# Why may I add the defects of a metallic nanotube like series resistors?

**Question.** I am estimating the resistance of a single-walled metallic carbon nanotube as a local wire. The tube is a defective CVD-grown one with a backscattering mean free path of 100 nm, and my line is 1000 nm long. My notes give

$$R=\frac{h}{4e^2}\left(1+\frac{L}{\lambda}\right)$$

for ideal contacts and "incoherent backscattering". But static defects do not scramble the phase of an electron. Where exactly does the word "incoherent" enter, and what happens to my estimate if the electron keeps its phase over some distance?

---

## Answer

Incoherence enters at one step: when you combine two defects, you add intensities instead of amplitudes. If phase survives over a length $L_\varphi$ shorter than $\lambda$, the first correction to the mean resistance is

$$\Delta R=\frac{h}{4e^2}\,\frac{L}{\lambda}\,\frac{L_\varphi}{\lambda}.$$

For your line and an assumed $L_\varphi$ of 20 nm, this is 12.9 kΩ on top of 71.0 kΩ.

### The model

Take small bias and four conducting channels (two spins times two orbital modes) with the same transmission $T$ and no mixing between them. The contacts reflect nothing, and $T$ is constant across the thermal energy window. Landauer's formula then gives $R=(h/4e^2)/T$. Write

$$\frac1T=1+\rho,\qquad \rho=\frac{1-T}{T}.$$

The 1 is the contact term, and $\rho$ is the part caused by defects.

### Where the assumption enters

Put two defects in a row, with transmissions $T_1,T_2$ and reflections $R_i=1-T_i$. An electron can bounce between them any number of times before it leaves. If each bounce loses its phase, the intensities add:

$$T_{12}=T_1T_2\sum_{m=0}^{\infty}(R_1R_2)^m=\frac{T_1T_2}{1-R_1R_2}.$$

Inserting $T_i=1/(1+\rho_i)$ turns this into

$$\rho_{12}=\rho_1+\rho_2 .$$

So the defects add like series resistors. Let them sit at independent random positions with mean number $n_d$ per length, each contributing $\rho_d$. The mean of $\rho$ is then $n_d\rho_dL$. With the definition $1/\lambda=n_d\rho_d$ this is $L/\lambda$, and your formula follows as the mean resistance.

### Keep the phase

Now add amplitudes. With $\theta$ the phase of one round trip between the defects, reflection phases included,

$$T_{12}=\frac{T_1T_2}{\left|1-\sqrt{R_1R_2}\,e^{i\theta}\right|^2}.$$

Taking the inverse and using $R_i/T_i=\rho_i$,

$$\rho_{12}=\rho_1+\rho_2+2\rho_1\rho_2-2\sqrt{\rho_1\rho_2(1+\rho_1)(1+\rho_2)}\,\cos\theta .$$

The defect positions differ from tube to tube, so treat $\theta$ as uniformly distributed and independent for each added defect. The cosine averages to zero, but the product term stays:

$$\langle\rho_{12}\rangle=\rho_1+\rho_2+2\rho_1\rho_2
\quad\Longleftrightarrow\quad
1+2\langle\rho_{12}\rangle=(1+2\rho_1)(1+2\rho_2).$$

Random phases therefore do not restore the series-resistor rule for the mean resistance.

For a coherent piece of length $\ell$ with $m$ defects, $1+2\langle\rho\rangle=(1+2\rho_d)^m$. The number $m$ is Poisson distributed with mean $n_d\ell$. Averaging over it gives $e^{2n_d\rho_d\ell}$, so

$$\langle\rho(\ell)\rangle=\frac{e^{2\ell/\lambda}-1}{2}.$$

### Let the phase survive for a finite distance

Model the loss of phase by cutting the tube into $L/L_\varphi$ blocks. Inside a block the phase is kept; at each boundary it is lost completely, without extra backscattering. Blocks then combine by the incoherent rule, so their $\rho$ values add:

$$\boxed{\;\langle R\rangle=\frac{h}{4e^2}\left[1+\frac{L}{L_\varphi}\,\frac{e^{2L_\varphi/\lambda}-1}{2}\right]\;}$$

Expanding in $L_\varphi/\lambda$,

$$\langle R\rangle=\frac{h}{4e^2}\left[1+\frac{L}{\lambda}\left(1+\frac{L_\varphi}{\lambda}+\frac{2L_\varphi^2}{3\lambda^2}+\dots\right)\right].$$

The limit $L_\varphi\to0$ returns your formula, and the second term in the inner bracket is the first correction quoted at the top. It is positive: on average, interference raises the resistance.

### Your tube

The contact term $h/4e^2$ is 6.45 kΩ. For $L$ = 1000 nm and $\lambda$ = 100 nm, the incoherent formula gives 71.0 kΩ. The table shows what is added to it for three assumed phase lengths.

| Assumed $L_\varphi$ (nm) | First correction (kΩ) | Full shift of the mean (kΩ) | Mean resistance (kΩ) |
|---:|---:|---:|---:|
| 10 | 6.45 | 6.91 | 77.9 |
| 20 | 12.9 | 14.8 | 85.8 |
| 50 | 32.3 | 46.4 | 117 |

In the middle row the first correction is 18.2 % of the incoherent value, and the full shift is 20.9 %. These are results of the block model; $L_\varphi$ is its free parameter.

Compared with the first correction alone, the full block model gives a mean resistance that rises ever more steeply with $L_\varphi$; both are plotted for $L$ = 1000 nm and $\lambda$ = 100 nm. The two curves nearly coincide at small $L_\varphi$, where they approach the incoherent value, and separate clearly as $L_\varphi$ nears $\lambda$.

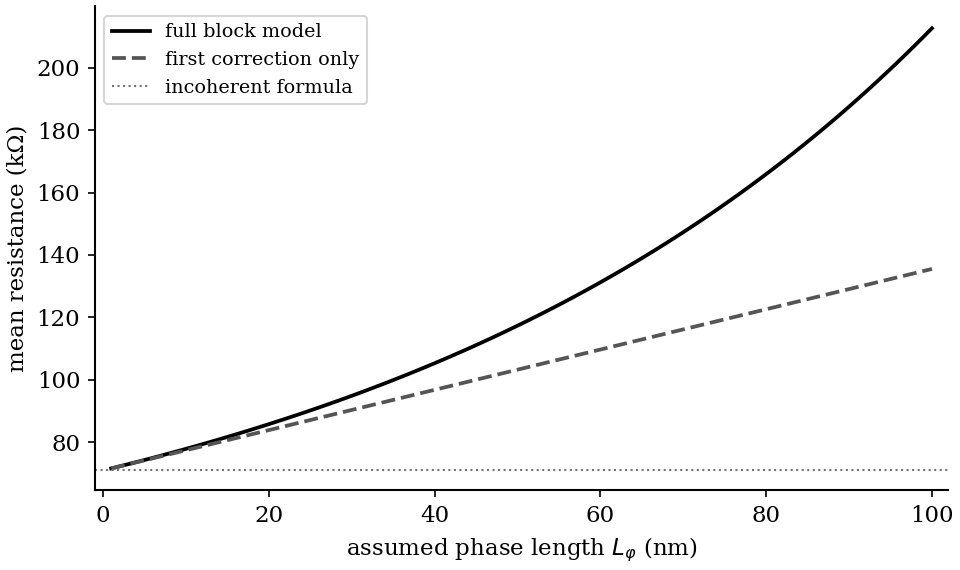

### One tube is not the mean

The cosine term vanishes on average, but it makes individual tubes differ. Its effect can be calculated for many weak defects ($\rho_d\to0$ at fixed $\lambda$). Add one such defect to a coherent piece, square the new $\rho$, average over $\theta$ and keep first order in $\rho_d$. With $x=\ell/\lambda$,

$$\frac{d\langle\rho^2\rangle}{dx}=4\langle\rho\rangle+6\langle\rho^2\rangle,
\qquad
\langle\rho^2\rangle=\frac{e^{6x}-3e^{2x}+2}{6},$$

where the solution starts from $\langle\rho^2\rangle=0$ at $x=0$. The variance of one block is $\langle\rho^2\rangle-\langle\rho\rangle^2$ at $x=L_\varphi/\lambda$. Blocks are independent, so their variances add.

For $L_\varphi$ = 20 nm the standard deviation from tube to tube is 12.9 kΩ, compared with a shift of 14.8 kΩ. A single tube would thus be a poor test of the correction. The mean of 25 independent tubes has a standard error of 2.59 kΩ.

### Two consequences for your estimate

**Check where your $\lambda$ comes from.** At fixed $L_\varphi$, the boxed result is still a straight line in $L$. Reading its slope as $h/(4e^2\lambda_{\rm app})$ gives

$$\lambda_{\rm app}=\frac{2L_\varphi}{e^{2L_\varphi/\lambda}-1},$$

which is 81.3 nm for the middle row. If your 100 nm was obtained from the slope of mean resistance against length, it is already $\lambda_{\rm app}$, and adding the correction would count it twice. The correction applies if $\lambda$ was calculated from the density and strength of the defects, as defined above.

**The floor survives.** Each of the four channels has $T\le1$, with or without phase memory. Hence $R\ge h/4e^2$ for every individual tube in this model, even when interference makes that tube less resistive than the mean.